# Wafer curvature from multibeam spot spacing

**Problem.** Parallel laser beams lie in one plane of incidence, strike a wafer at angle $a$ from its normal and are reflected to a detector at distance $L$.

(a) Derive the relation between wafer curvature and the spacing of neighbouring spots.

(b) Obtain the curvature change from two spacing readings, for an initially flat wafer and for an initially curved one.

(c) Relate the curvature change to the force in a thin film on the wafer.

(d) For Ge on Si(001), find the curvature step, the force step and the film thickness that correspond to a spacing resolution of 1 part in 10000.

## Premises and conventions

- The plane of incidence is the $xz$ plane. The $z$ axis points from the wafer towards the side from which the light comes, which is also the film side.
- The reflecting surface is $z=h(x)$, with $h$ smooth. Along this line the surface normal lies in the $xz$ plane, so the reflected rays stay in that plane.
- The central ray strikes the origin, where $h(0)=0$ and $h'(0)=0$. This point and this slope are the same in all readings.
- Curvature is $\kappa=-h''(0)$. It is positive when the wafer is convex towards the light.
- The angle satisfies $0\le a<\pi/2$. The detector is a plane perpendicular to the reflected central ray, at distance $L$ from the origin along that ray.
- The incoming beams have perpendicular spacing $d_0$. Ray optics applies, and the spot spacing is calculated to leading order in $d_0$.

## (a) From curvature to spot spacing

**Step 1: the point of incidence.** The incoming direction and the unit vector perpendicular to it are

$$\mathbf u=(\sin a,\,-\cos a),\qquad \mathbf w=(\cos a,\,\sin a).$$

A ray is labelled by its offset $s$ along $\mathbf w$, measured from the central ray. All points on one ray have the same offset. If the ray strikes the surface at $\mathbf r=(x,h(x))$, then

$$s=\mathbf r\cdot\mathbf w=x\cos a+h(x)\sin a. \tag{1}$$

**Step 2: the reflected direction.** Let $\theta$ be the slope angle at the point of incidence, $\tan\theta=h'(x)$. The unit tangent and normal there are

$$\mathbf t=(\cos\theta,\sin\theta),\qquad \mathbf n=(-\sin\theta,\cos\theta).$$

The components of the incoming direction along them are

$$\mathbf u\cdot\mathbf t=\sin(a-\theta),\qquad \mathbf u\cdot\mathbf n=-\cos(a-\theta).$$

Reflection keeps the tangential component and reverses the normal one. The reflected direction is therefore

$$\mathbf v=\sin(a-\theta)\,\mathbf t+\cos(a-\theta)\,\mathbf n=\big(\sin(a-2\theta),\,\cos(a-2\theta)\big). \tag{2}$$

A surface rotation by $\theta$ thus turns the reflected ray by $2\theta$. This is the origin of the factor 2 in the final formula.

**Step 3: the spot on the detector.** The central ray has $\theta=0$ and leaves along $\mathbf v_0=(\sin a,\cos a)$. The detector coordinate $Y$ is measured along

$$\mathbf e=(\cos a,\,-\sin a),$$

which is perpendicular to $\mathbf v_0$. Points on the reflected ray are $\mathbf r+\tau\mathbf v$. The ray meets the detector when $(\mathbf r+\tau\mathbf v)\cdot\mathbf v_0=L$, so

$$\tau=\frac{L-\mathbf r\cdot\mathbf v_0}{\mathbf v\cdot\mathbf v_0},\qquad
Y=\mathbf r\cdot\mathbf e+(L-\mathbf r\cdot\mathbf v_0)\,\frac{\mathbf v\cdot\mathbf e}{\mathbf v\cdot\mathbf v_0}.$$

Equation (2) gives $\mathbf v\cdot\mathbf e=-\sin2\theta$ and $\mathbf v\cdot\mathbf v_0=\cos2\theta$. Hence

$$Y=x\cos a-h\sin a-(L-x\sin a-h\cos a)\tan2\theta. \tag{3}$$

For a flat wafer, $h=0$ and $\theta=0$. Equations (1) and (3) then give $Y=s$, so the spots have the spacing $d_0$ of the incoming beams.

**Step 4: neighbouring rays.** Both $s$ and $Y$ are now functions of the striking coordinate $x$. Differentiating (1) at the origin gives

$$\left.\frac{ds}{dx}\right|_0=\cos a+h'(0)\sin a=\cos a.$$

For (3), the derivative of the last factor is needed. Since $\theta=\arctan h'$,

$$\left.\frac{d}{dx}\tan2\theta\right|_0=\left.\frac{2}{\cos^2 2\theta}\,\frac{h''}{1+h'^2}\right|_0=2h''(0)=-2\kappa.$$

The term in which the bracket of (3) is differentiated vanishes, because it is multiplied by $\tan2\theta=0$ at the origin. What remains is

$$\left.\frac{dY}{dx}\right|_0=\cos a+2\kappa L.$$

The ratio of the two derivatives is

$$\left.\frac{dY}{ds}\right|_0=1+\frac{2L\kappa}{\cos a}.$$

Take two beams at $s=\pm d_0/2$. In the difference $D=Y(d_0/2)-Y(-d_0/2)$ all even powers of $d_0$ cancel. The first correction to the linear term is therefore smaller by a factor of order $d_0^2$, and to leading order

$$\boxed{\,D=d_0\left(1+\frac{2L\kappa}{\cos a}\right)\,} \tag{4}$$

The factor $1/\cos a$ comes from the footprint of the beams. Their points of incidence are $d_0/\cos a$ apart, so the surface normals at these points differ by the angle $\kappa d_0/\cos a$. The reflected rays differ by twice this angle, and over the distance $L$ they separate by a further $2L\kappa d_0/\cos a$.

With the stated sign convention, a convex wafer spreads the spots and a weakly concave one draws them together. The spacing in (4) reaches zero at $\kappa=-\cos a/(2L)$. The readings below are taken on the side $\kappa>-\cos a/(2L)$, where $D$ is positive and the order of the spots is preserved.

## (b) From two readings to the curvature change

Let the curvature change from $\kappa_1$ to $\kappa_2$ and the spacing from $D_1$ to $D_2$. Subtracting (4) for the two states eliminates the constant term:

$$D_2-D_1=\frac{2Ld_0}{\cos a}(\kappa_2-\kappa_1).$$

With $\delta\kappa=\kappa_2-\kappa_1$ and $\delta D=D_2-D_1$,

$$\delta\kappa=\frac{\cos a}{2L}\,\frac{\delta D}{d_0}. \tag{5}$$

The denominator is the spacing of the parallel incoming beams. If the wafer is flat at the first reading, then $D_1=d_0$, and the fractional change can be taken from the detector alone:

$$\boxed{\,\delta\kappa=\frac{\cos a}{2L}\,\frac{\delta D}{D_1}\qquad(\kappa_1=0)\,} \tag{6}$$

If the wafer is already curved at the first reading, (4) gives $D_1/d_0=1+2L\kappa_1/\cos a$. Inserting $\delta D/d_0=(\delta D/D_1)(D_1/d_0)$ into (5) yields

$$\delta\kappa=\left(\frac{\cos a}{2L}+\kappa_1\right)\frac{\delta D}{D_1}. \tag{7}$$

Equation (7) reduces to (6) when $\kappa_1=0$. If curvature is instead counted positive for a wafer concave towards the light, both $\kappa_1$ and $\delta\kappa$ change sign. Equation (6) then acquires a minus sign.

## (c) From curvature change to film force

**Further premises.** The wafer has uniform thickness $h_s$ and is free to bend. Its response is linear elastic, with equal strains in the two in-plane directions and small slopes. The film is thin: its thickness satisfies $h_f\ll h_s$, and results are kept to leading order in $h_f/h_s$. Temperature is constant. The wafer is flat before deposition.

**Step 5: the biaxial modulus.** Wafer and film are cubic crystals with (001) surfaces. The in-plane strains are $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon$, and there is no normal stress. Hooke's law for the normal direction gives

$$0=2C_{12}\varepsilon+C_{11}\varepsilon_{zz}\quad\Rightarrow\quad \varepsilon_{zz}=-\frac{2C_{12}}{C_{11}}\,\varepsilon.$$

The in-plane stress is $(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_{zz}=M\varepsilon$, with

$$M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}. \tag{8}$$

The moduli of wafer and film are denoted by $M_s$ and $M_f$.

**Step 6: force and moment balance.** Let $\zeta$ be the height above the wafer's mid-plane, positive towards the film. For positive $\kappa$ the film side is on the outside of the bend, so its layers are stretched relative to the mid-plane. The wafer strain is

$$\varepsilon(\zeta)=\varepsilon_0+\kappa\zeta.$$

Let $f$ be the film force per unit width, positive for tension. To leading order it acts at $\zeta=h_s/2$. No external force acts in the plane, so

$$\int_{-h_s/2}^{h_s/2}M_s(\varepsilon_0+\kappa\zeta)\,d\zeta+f=M_s\varepsilon_0h_s+f=0.$$

No external moment acts either:

$$\int_{-h_s/2}^{h_s/2}M_s(\varepsilon_0+\kappa\zeta)\zeta\,d\zeta+\frac{fh_s}{2}=\frac{M_s\kappa h_s^3}{12}+\frac{fh_s}{2}=0.$$

The two conditions give

$$\varepsilon_0=-\frac{f}{M_sh_s},\qquad \kappa=-\frac{6f}{M_sh_s^2}. \tag{9}$$

The second result is Stoney's relation in the present sign convention. A compressive film has $f<0$ and makes the film side convex, so by (4) it increases the spot spacing.

**Step 7: the equivalent film thickness.** A film with in-plane strain $\varepsilon_f$ has $f=M_f\varepsilon_fh_f$. For compressive strain, (9) gives

$$\kappa=\frac{6M_f|\varepsilon_f|h_f}{M_sh_s^2}.$$

Let $r=\delta D/D_1$ be the smallest resolved fractional change. Equating this curvature to the step in (6) gives the smallest resolved thickness on an initially flat wafer:

$$h_f=\frac{M_sh_s^2}{6M_f|\varepsilon_f|}\,\frac{\cos a}{2L}\,r. \tag{10}$$

## (d) Numerical illustration: Ge on Si(001)

**Data.** The given geometry is $a=$ 60°, $L=$ 1 m, $d_0=$ 2 mm and $h_s=$ 0.5 mm. The given resolution is $r=1/$10000.

The compiled elastic constants are:

| Crystal | $C_{11}$ (GPa) | $C_{12}$ (GPa) | Source |
|---|---:|---:|---|
| Si | 165.64 | 63.94 | Oses 2018 |
| Ge | 129 | 48 | Råsander 2015 |

The Ge film is modelled as a uniform continuum layer with these constants and an assumed compressive strain of magnitude $|\varepsilon_f|=$ 4%.

**Curvature step.** Equation (6) gives

$$\delta\kappa=\frac{\cos a}{2L}\,r,$$

which equals 2.50 × 10⁻⁵ m⁻¹. The corresponding radius of curvature is 40 km. On the detector, the spacing changes by $rd_0=$ 0.200 µm.

**Force step.** From (8), the Si modulus is $M_s=$ 180 GPa. Equation (9) then gives the magnitude of the resolved force per unit width,

$$|\delta f|=\frac{M_sh_s^2}{6}\,\delta\kappa,$$

which equals 0.188 N/m. This value does not depend on the assumed film strain.

**Thickness step.** The Ge modulus from (8) is $M_f=$ 141 GPa. In the model the film stress has magnitude $M_f|\varepsilon_f|=$ 5.65 GPa. Equation (10) gives

$h_f=$ 0.0332 nm.

This is the mean thickness of the model layer, that is, film volume per wafer area. It rests on the assumed strain.

Detector distances of 0.5 m, 1 m and 2 m are compared in the figure, which shows the smallest resolved thickness $h_f$ against the angle of incidence $a$ for an initially flat wafer. The wafer thickness $h_s=$ 0.5 mm, the resolution $r=1/$10000 and the assumed strain magnitude of 4% are held fixed. Each doubling of $L$ halves $h_f$ at a given angle, and every curve falls as $\cos a$ towards grazing incidence.

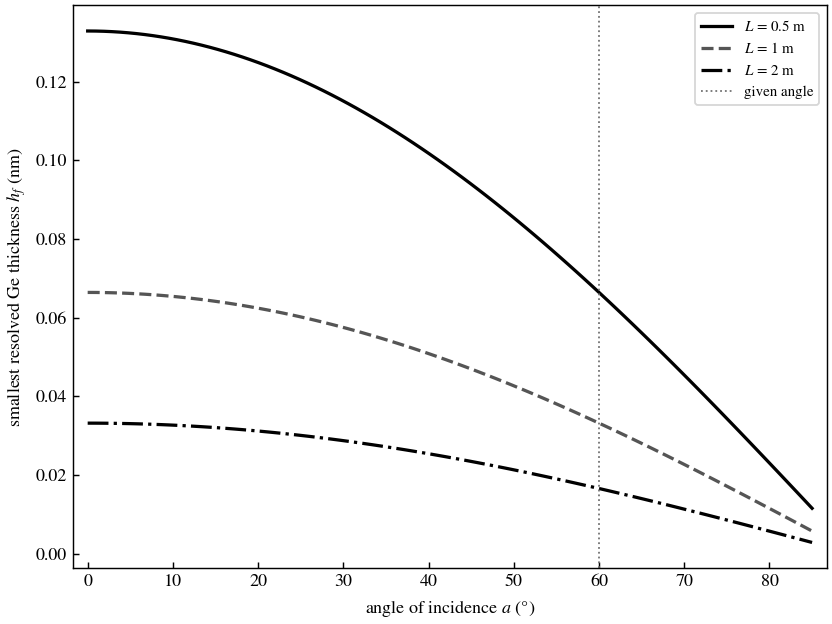

**Check of the thin-film premise.** By (9), the wafer strain at the film side is $\varepsilon_0+\kappa h_s/2=-4f/(M_sh_s)$. Its magnitude relative to the film strain is $4M_fh_f/(M_sh_s)=$ 2.1 × 10⁻⁷. The strain change caused by wafer relaxation is therefore less than one part in a thousand of the assumed film strain.

**Check of the optical expansion.** Take the parabolic profile $h=-\kappa x^2/2$ with the curvature produced by the thickness just found. Equation (1) becomes a quadratic equation for the point of incidence. The root that remains finite as $\kappa\to0$ is

$$x(s)=\frac{2s}{\cos a+\sqrt{\cos^2a-2\kappa s\sin a}}.$$

Inserting $x(\pm d_0/2)$ into (3), without expanding in $d_0$, gives a fractional spacing change of 1.00 × 10⁻⁴. This agrees with the specified resolution to within one part in a million of that resolution.

**Answer.** A spacing resolution of 1 part in 10000 corresponds to a curvature step of 2.50 × 10⁻⁵ m⁻¹ and a film-force step of 0.188 N/m. For the assumed strain, the equivalent Ge thickness is 0.0332 nm.